NORMAL STRAIN OF A CUBIC SILICIDE FILM ON (001) AND (111)

QUESTION

A single-crystal cubic silicide film lies on a thick cubic substrate. The film has the stiffnesses C₁₁, C₁₂ and C₄₄, an equibiaxial in-plane strain e and a stress-free upper surface.

(a) Write the most general strain tensor that has this in-plane strain, and find the condition set by the free surface.
(b) Find the normal strain ε⊥ for a (001) film.
(c) Find ε⊥ for a (111) film, and confirm it from the elastic energy.
(d) Find the in-plane stress for both orientations, and compare the two strain ratios.
(e) Show how two lattice spacings from X-ray diffraction give the relaxed lattice parameter and the degree of relaxation of a (111) film.
(f) Evaluate the results for a model silicide film on a model (111) substrate. The assumed stiffnesses of the film are C₁₁ = 220 GPa, C₁₂ = 140 GPa and C₄₄ = 80 GPa. The diffraction readings, made up for this exercise, are:

film, planes (111), parallel to the surface: d⊥ = 0.30821 nm
film, planes (2 −2 0), perpendicular to the surface: d∥ = 0.19083 nm
substrate, planes (2 −2 0), perpendicular to the surface: dₛ = 0.19201 nm

SOLUTION

Premises and conventions

P1. The film is homogeneous and linearly elastic, and its strains are small. Strain is counted from the film's own stress-free lattice at the temperature of the measurement. Extension and tensile stress are positive.

P2. Indices 1, 2, 3 refer to the cubic axes of the film. Shear strains are tensor components, so Hooke's law reads

σ₁₁ = C₁₁ε₁₁ + C₁₂(ε₂₂ + ε₃₃),  σ₁₂ = 2C₄₄ε₁₂,

and the other components follow by permuting the indices.

P3. The stress-free crystal is stable: C₄₄ > 0, C₁₁ − C₁₂ > 0 and C₁₁ + 2C₁₂ > 0. Since 3C₁₁ = (C₁₁ + 2C₁₂) + 2(C₁₁ − C₁₂), it follows that C₁₁ > 0.

P4. The strain is the same throughout the film. Every direction in the film plane is stretched by e, and there is no shear within that plane.

P5. The upper surface, with unit normal n, carries no traction: σn = 0. Because the stress is homogeneous, this holds at every depth.

P6. The substrate is unstrained, and its cubic axes are parallel to those of the film.

Two abbreviations are used:

S = C₁₁ + 2C₁₂,  H = C₁₁ − C₁₂ − 2C₄₄.

(a) Strain tensor and free surface

Let t and t′ be unit vectors along two perpendicular directions in the film plane. Define D = ε − eI, where I is the unit tensor. By P4 the components of D along tt, t′t′ and tt′ vanish. What remains is Dₙₙ, Dₙₜ and Dₙₜ′. These three numbers can be collected in one vector,

g = Dₙₙ n + 2Dₙₜ t + 2Dₙₜ′ t′,

because the symmetric product of n and g then reproduces D. Hence, in the cubic axes,

εᵢⱼ = e δᵢⱼ + ½(nᵢgⱼ + gᵢnⱼ).   (1)

The normal strain is the component of ε along n:

ε⊥ = e + g·n.   (2)

Hooke's law can be put into one line, with no summation over i in the last term:

σᵢⱼ = C₁₂ (tr ε) δᵢⱼ + 2C₄₄ εᵢⱼ + H εᵢᵢ δᵢⱼ.   (3)

For i ≠ j this is 2C₄₄εᵢⱼ. For i = j the factor of εᵢᵢ outside the trace is 2C₄₄ + H = C₁₁ − C₁₂, which gives back the law in P2.

The traction requires three quantities from (1):

tr ε = 3e + g·n
(εn)ᵢ = e nᵢ + ½(g·n)nᵢ + ½gᵢ
εᵢᵢ = e + nᵢgᵢ

Inserting them into (3) and multiplying by n gives

(σn)ᵢ = (3C₁₂ + 2C₄₄ + H) e nᵢ + (C₁₂ + C₄₄)(g·n)nᵢ + (C₄₄ + H nᵢ²)gᵢ.

The first bracket equals C₁₁ + 2C₁₂ = S. The free surface therefore demands, for i = 1, 2, 3,

S e nᵢ + (C₁₂ + C₄₄)(g·n)nᵢ + (C₄₄ + H nᵢ²)gᵢ = 0.   (4)

These are three linear equations for the three components of g. They hold for any orientation n.

(b) The (001) film

Here n = (0, 0, 1). For i = 1 and i = 2, equation (4) reduces to C₄₄gᵢ = 0. Since C₄₄ > 0, g₁ = g₂ = 0.

For i = 3, g·n = g₃, and the factors of g₃ add up to

C₁₂ + C₄₄ + C₄₄ + H = C₁₁.

So C₁₁g₃ = −S e, and (2) gives

ε⊥ = e − (C₁₁ + 2C₁₂)e/C₁₁

ε⊥ = −2(C₁₂/C₁₁) e   on (001).   (5)

(c) The (111) film

Here n = (1, 1, 1)/√3, so nᵢ² = 1/3 for each i. The first two terms of (4) are the same for i = 1, 2, 3. The third term must then also be the same for all i. Its factor is

C₄₄ + H/3 = (C₁₁ − C₁₂ + C₄₄)/3,

which is positive by P3. Hence g₁ = g₂ = g₃, and g is parallel to n. Write g = G n, so that g·n = G. Dividing (4) by nᵢ leaves

S e + [C₁₂ + C₄₄ + (C₁₁ − C₁₂ + C₄₄)/3] G = 0.

The square bracket equals (C₁₁ + 2C₁₂ + 4C₄₄)/3 = (S + 4C₄₄)/3. Therefore

G = −3S e/(S + 4C₄₄).   (6)

With ε⊥ = e + G,

ε⊥ = e (S + 4C₄₄ − 3S)/(S + 4C₄₄)

ε⊥ = −[(2C₁₁ + 4C₁₂ − 4C₄₄)/(C₁₁ + 2C₁₂ + 4C₄₄)] e   on (111).   (7)

In both orientations g is parallel to n. By (1) the film then has no shear between its normal and its plane, and n is a principal axis of the strain.

Confirmation from the energy. Let q be a trial value of the normal strain on (111). With g = (q − e)n, equation (1) gives three equal diagonal components d and three equal off-diagonal components o in the cubic axes:

d = (2e + q)/3,  o = (q − e)/3.

The elastic energy per volume of a cubic crystal is

W = ½C₁₁(ε₁₁² + ε₂₂² + ε₃₃²) + C₁₂(ε₁₁ε₂₂ + ε₂₂ε₃₃ + ε₃₃ε₁₁) + 2C₄₄(ε₁₂² + ε₂₃² + ε₃₁²).

For the present strain it becomes

W = (3/2)S d² + 6C₄₄ o².   (8)

At fixed e, ∂W/∂q is the normal stress, which must vanish:

∂W/∂q = S d + 4C₄₄ o = 0.

Multiplying by 3 gives S(2e + q) + 4C₄₄(q − e) = 0, so

q = −(2S − 4C₄₄)e/(S + 4C₄₄),

in agreement with (7).

(d) In-plane stress and comparison of the ratios

On (001), σ₁₁ = C₁₁e + C₁₂e + C₁₂ε⊥. Inserting (5) gives

σ∥ = (C₁₁ + C₁₂ − 2C₁₂²/C₁₁)e = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)e/C₁₁   on (001).   (9)

On (111), the stress tensor in the cubic axes has equal diagonal components σ_d and equal off-diagonal components σ_o = 2C₄₄G/3. For a unit vector t in the film plane, t₁ + t₂ + t₃ = 0. The stress along t is then σ_d − σ_o. The stress along n is σ_d + 2σ_o, and it vanishes, so σ_d = −2σ_o. Hence σ∥ = −3σ_o = −2C₄₄G, and (6) gives

σ∥ = 6C₄₄(C₁₁ + 2C₁₂)e/(C₁₁ + 2C₁₂ + 4C₄₄)   on (111).   (10)

Now write ε⊥ = −p e for either orientation. From (5) and (7),

1 + p₀₀₁ = S/C₁₁,  1 + p₁₁₁ = 3S/(S + 4C₄₄).

All these denominators are positive. So p₁₁₁ < p₀₀₁ holds when 3C₁₁ < S + 4C₄₄, which is the condition C₁₁ − C₁₂ < 2C₄₄. For an elastically isotropic film, C₁₁ − C₁₂ = 2C₄₄, and the two ratios coincide.

C₄₄ is varied in the plot of the two strain ratios, while C₁₁ = 220 GPa and C₁₂ = 140 GPa are held at the values assumed for the model film. The ratio p₁₁₁ falls as C₄₄ grows, whereas p₀₀₁ stays constant. The curves cross at the isotropic value C₄₄ = (C₁₁ − C₁₂)/2 = 40 GPa, and beyond it the (111) film has the smaller ratio.

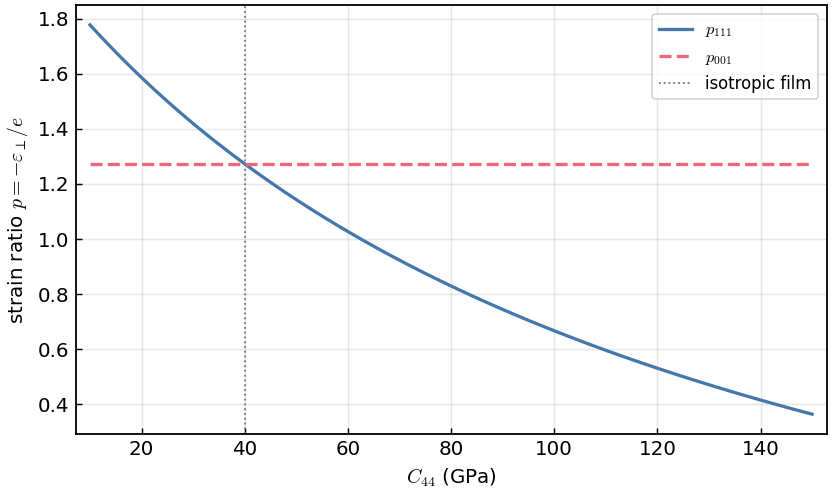

(e) Relaxed lattice parameter and degree of relaxation

Let a_f be the lattice parameter of the stress-free film and aₛ that of the substrate. The misfit is

f = (aₛ − a_f)/a_f.

A coherent film takes over the in-plane spacing of the substrate, so e = f. In a partly relaxed film, misfit dislocations at the interface accommodate part of f, and e denotes the elastic strain that remains. Equation (7) relates ε⊥ to this remaining e, because its derivation used the actual lattice strain and the free surface.

The spacing of planes (hkl) in a cubic crystal is a/√(h² + k² + l²). The normal of the planes (111) is n. The normal of the planes (2 −2 0) is along [1 −1 0], which is perpendicular to [111] and so lies in the film plane. Both normals are principal axes of the strain, and each spacing is multiplied by one plus the strain along its normal. Define

a⊥ = √3 d⊥ = a_f(1 + ε⊥),  a∥ = √8 d∥ = a_f(1 + e),  aₛ = √8 dₛ.   (11)

With ε⊥ = −p e and p = p₁₁₁, the sum a⊥ + p a∥ no longer contains e:

a⊥ + p a∥ = a_f(1 − p e + p + p e) = a_f(1 + p).

Thus

a_f = (a⊥ + p a∥)/(1 + p).   (12)

Subtracting (12) from a∥ gives a∥ − a_f = (a∥ − a⊥)/(1 + p). Division by a_f yields the strain directly from the readings:

e = (a∥ − a⊥)/(a⊥ + p a∥).   (13)

The degree of relaxation is defined, for aₛ ≠ a_f, by

R = (a∥ − aₛ)/(a_f − aₛ).   (14)

It is 0 for a coherent film, where a∥ = aₛ, and 1 for a stress-free film, where a∥ = a_f. From (14), 1 − R = (a∥ − a_f)/(aₛ − a_f), so

e = (1 − R) f.   (15)

(f) Numerical illustration

The strain ratio from (7) with the assumed stiffnesses is

p₁₁₁ = 0.829.

The readings and (11) give

a⊥ = 0.53384 nm,  a∥ = 0.53975 nm,  aₛ = 0.54309 nm.

Equation (12) then gives the relaxed lattice parameter of the film,

a_f = 0.53652 nm.

The remaining in-plane strain from (13) and the normal strain from (7) are

e = 0.603 %,  ε⊥ = −0.500 %.

The film is stretched in its plane and contracted along its normal. The misfit is f = 1.22 %, and (14) gives

R = 0.51.

Equation (10) gives the in-plane stress,

σ∥ = 1.76 GPa, tensile.

A coherent film with the same a_f and stiffnesses would have e = f. Its (111) spacing would be a_f(1 − p f)/√3 = 0.30661 nm, which is smaller than the reading d⊥.

The orientation enters through p. The (001) ratio for the same stiffnesses is p₀₀₁ = 1.27. Inserting it into (12) in place of p₁₁₁ would move a_f towards a∥ and yield R = 0.56, an overestimate of the relaxation of this model film.

RESULT

For a cubic film under P1 to P5,

ε⊥ = −2(C₁₂/C₁₁) e   on (001),
ε⊥ = −[(2C₁₁ + 4C₁₂ − 4C₄₄)/(C₁₁ + 2C₁₂ + 4C₄₄)] e   on (111).

For the model (111) film, the readings and the assumed stiffnesses give a_f = 0.53652 nm, e = 0.603 % and R = 0.51.